\section*{Three wedges, one composition triangle}

Pt, Ru and Ni are deposited on a flat equilateral triangle of side $a=30$ mm and height $H=\sqrt3\,a/2=26.0$ mm. Let $d_i$ be the distance of a point from side $i$, the side opposite the corner of element $i$. Each element forms a wedge whose atomic areal density $n_i$ (atoms per substrate area) rises linearly from zero at side $i$ to the common peak $N=2000\ \mathrm{nm^{-2}}$ at the opposite corner:
\begin{equation}
n_i=N\,\frac{d_i}{H}. \label{wedge}
\end{equation}

The model film is free of pores, its atoms stay above the spot where they landed, and each element keeps a fixed atomic volume $\Omega_i$. The assumed volumes are $\Omega_{\mathrm{Pt}}=0.015$, $\Omega_{\mathrm{Ru}}=0.0135$ and $\Omega_{\mathrm{Ni}}=0.011\ \mathrm{nm^3}$. What are the composition and the total thickness $t$ at each point?

\subsection*{Wrong attempt: the thickness below is incorrect}

Lines from an interior point to the corners cut the triangle into three triangles of base $a$ and heights $d_i$. Their areas add up to the whole:
\begin{equation}
\tfrac12 a\,(d_{\mathrm{Pt}}+d_{\mathrm{Ru}}+d_{\mathrm{Ni}})=\tfrac12 aH
\quad\Rightarrow\quad \sum_i d_i=H. \label{viviani}
\end{equation}
Hence $\sum_i n_i=N$ at every point. The attempt continues: the same number of atoms per area gives the same thickness, so the value at the Pt corner holds everywhere,
\begin{equation}
t=N\,\Omega_{\mathrm{Pt}}=30\ \mathrm{nm}\qquad\text{(wrong).} \label{wrong}
\end{equation}

\textbf{Pause and predict.} Which corner exposes the error most strongly?

\subsection*{The symptom}

Go to the Ni corner. There $d_{\mathrm{Ni}}=H$ and the other two distances vanish, so the film is pure Ni with $N$ atoms per area. Its thickness is
\begin{equation}
N\,\Omega_{\mathrm{Ni}}=22\ \mathrm{nm},
\end{equation}
which contradicts \eqref{wrong}. The Ru corner gives $N\Omega_{\mathrm{Ru}}=27$ nm, a smaller contradiction.

\subsection*{The faulty line}

Equation \eqref{viviani} and the constant sum $\sum_i n_i=N$ are sound. The fault is \eqref{wrong}: it gives every atom the volume of a Pt atom. A constant number of atoms has been mistaken for a constant volume.

\textbf{Pause and predict.} Does the composition map survive this correction?

\subsection*{The mended derivation}

\textbf{Composition.} Atomic fractions count atoms, so no volume enters:
\begin{equation}
c_i=\frac{n_i}{\sum_j n_j}=\frac{N d_i/H}{N}=\frac{d_i}{H}. \label{comp}
\end{equation}
To see that every composition occurs, put the Ru corner at $(0,0)$, the Ni corner at $(a,0)$ and the Pt corner at $(a/2,H)$. Then
\begin{equation}
d_{\mathrm{Pt}}=y,\qquad
d_{\mathrm{Ni}}=\frac{\sqrt3\,x-y}{2},\qquad
d_{\mathrm{Ru}}=\frac{\sqrt3\,(a-x)-y}{2}.
\end{equation}
Setting $d_i=Hc_i$ and solving for the position gives
\begin{equation}
x=a\left(c_{\mathrm{Ni}}+\tfrac12 c_{\mathrm{Pt}}\right),\qquad y=H\,c_{\mathrm{Pt}}.
\end{equation}
Any three non-negative fractions with sum 1 therefore fix one point. Its distances $Hc_i$ are non-negative, so it lies in the triangle. The wedges map the full ternary diagram, each composition once.

\textbf{Pause and predict.} What must replace $N\Omega_{\mathrm{Pt}}$ in the thickness?

\textbf{Thickness.} A column of base area $A$ holds $n_iA$ atoms of element $i$. Equating its volume $tA$ to the sum of the atomic volumes gives
\begin{equation}
t=\sum_i n_i\Omega_i=N\sum_i c_i\Omega_i. \label{thick}
\end{equation}
At the corners this equals $N\Omega_i$, so a constant thickness requires three equal atomic volumes.

The film thins linearly away from the Pt corner, to 27 nm at the Ru corner and 22 nm at the Ni corner, while the wrong attempt stays at 30 nm. The plot shows $t$ from \eqref{thick} along the two sides that meet at the Pt corner, with $a=30$ mm, $N=2000\ \mathrm{nm^{-2}}$ and the assumed atomic volumes held fixed.

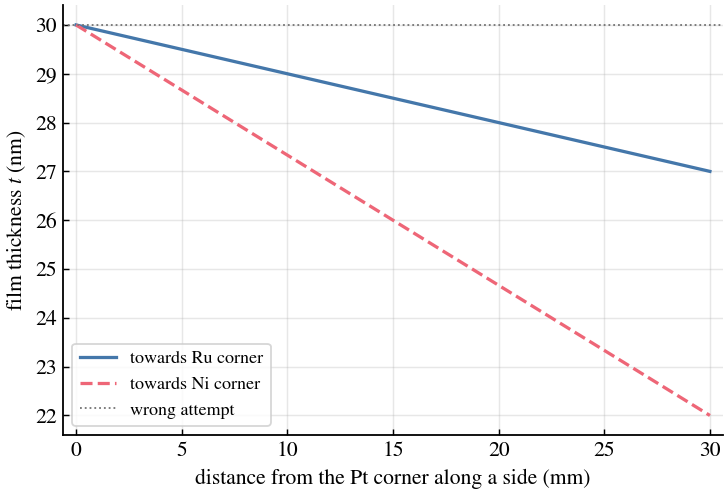

\subsection*{Size of the error}

Subtracting \eqref{thick} from \eqref{wrong}, with $c_{\mathrm{Pt}}=1-c_{\mathrm{Ru}}-c_{\mathrm{Ni}}$, gives the excess
\begin{equation}
\Delta t=N\left[c_{\mathrm{Ru}}(\Omega_{\mathrm{Pt}}-\Omega_{\mathrm{Ru}})+c_{\mathrm{Ni}}(\Omega_{\mathrm{Pt}}-\Omega_{\mathrm{Ni}})\right].
\end{equation}
For the assumed volumes:
\begin{itemize}
\item At the Ni corner the attempt is too thick by 8 nm, or 36.4\% of the correct thickness.
\item At the centre, where each $c_i=1/3$, the correct thickness is 26.3 nm. The excess is 3.67 nm, or 13.9\%.
\item Along the side from the Pt to the Ni corner, the excess grows by $N(\Omega_{\mathrm{Pt}}-\Omega_{\mathrm{Ni}})/a=0.267$ nm per mm.
\end{itemize}

\textbf{Pause and predict.} Suppose the three wedges are instead given equal peak thicknesses $t_0$. What happens to the composition?

Now $n_i=t_0d_i/(H\Omega_i)$. The total thickness is $t_0$ everywhere, but the fractions become
\begin{equation}
c_i=\frac{d_i/\Omega_i}{\sum_j d_j/\Omega_j}.
\end{equation}
At the centre the model film then contains 39.2 at.\% Ni instead of 33.3 at.\%. To keep $c_i=d_i/H$, set the peak thicknesses to $N\Omega_i$: 30 nm for Pt, 27 nm for Ru and 22 nm for Ni.